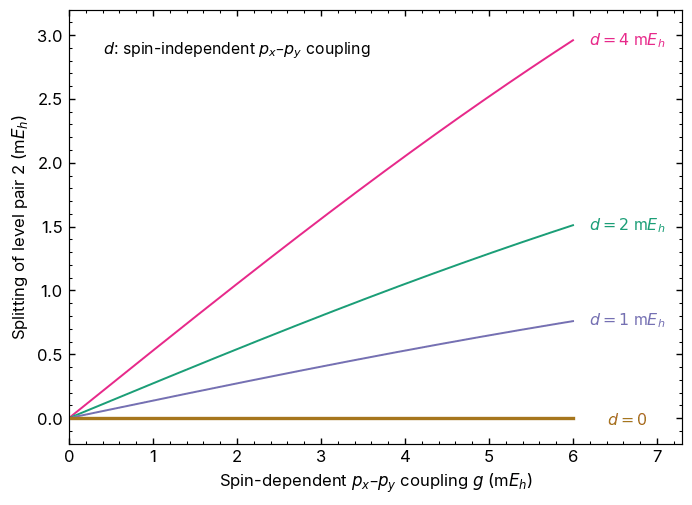

**Testing the origin of a twofold degeneracy.** In a system with an odd number of electrons, a degenerate level pair may be protected by time-reversal symmetry (Kramers degeneracy) or by spatial symmetry alone. The two cases can be told apart by removing the spatial protection and looking for a splitting.

The figure shows this test for a model electron in one $s$ and three $p$ orbitals with spin–orbit coupling, its levels found by matrix diagonalization. Without the coupling $d$, the model has two perpendicular mirror planes. The coupling $g$ breaks time reversal but respects the mirrors; $d$ does the reverse. Along the line $d=0$, the mirrors hold the pair together whatever the value of $g$. At the left edge, where all the curves meet, time reversal does the same for every $d$.

Suppose that $g$ is unknown and the pair is found unsplit at $d=0$. This result fits both explanations. The deciding step is to switch on $d$ and calculate the pair again: a splitting shows that time reversal is broken and that the mirrors alone had protected the pair.

The size of $d$ sets the sensitivity. Either mirror operation turns $d$ into $-d$ and exchanges the two partners; time reversal does the same with $g$. The energy difference between the partners therefore changes sign with each coupling, and its leading term is proportional to the product $dg$. If splittings above $0.5\ \mathrm{m}E_h$ can be resolved, the test with $d=1\ \mathrm{m}E_h$ detects $g$ only from about $3.8\ \mathrm{m}E_h$ upwards. Following the same height across to the $d=4\ \mathrm{m}E_h$ curve gives the threshold for the stronger distortion, smaller by the factor that the product rule predicts.

An unsplit pair at nonzero $d$ is thus consistent with intact time reversal, but by itself it only places $g$ below the threshold. Repeating the test with a larger $d$ tightens that limit.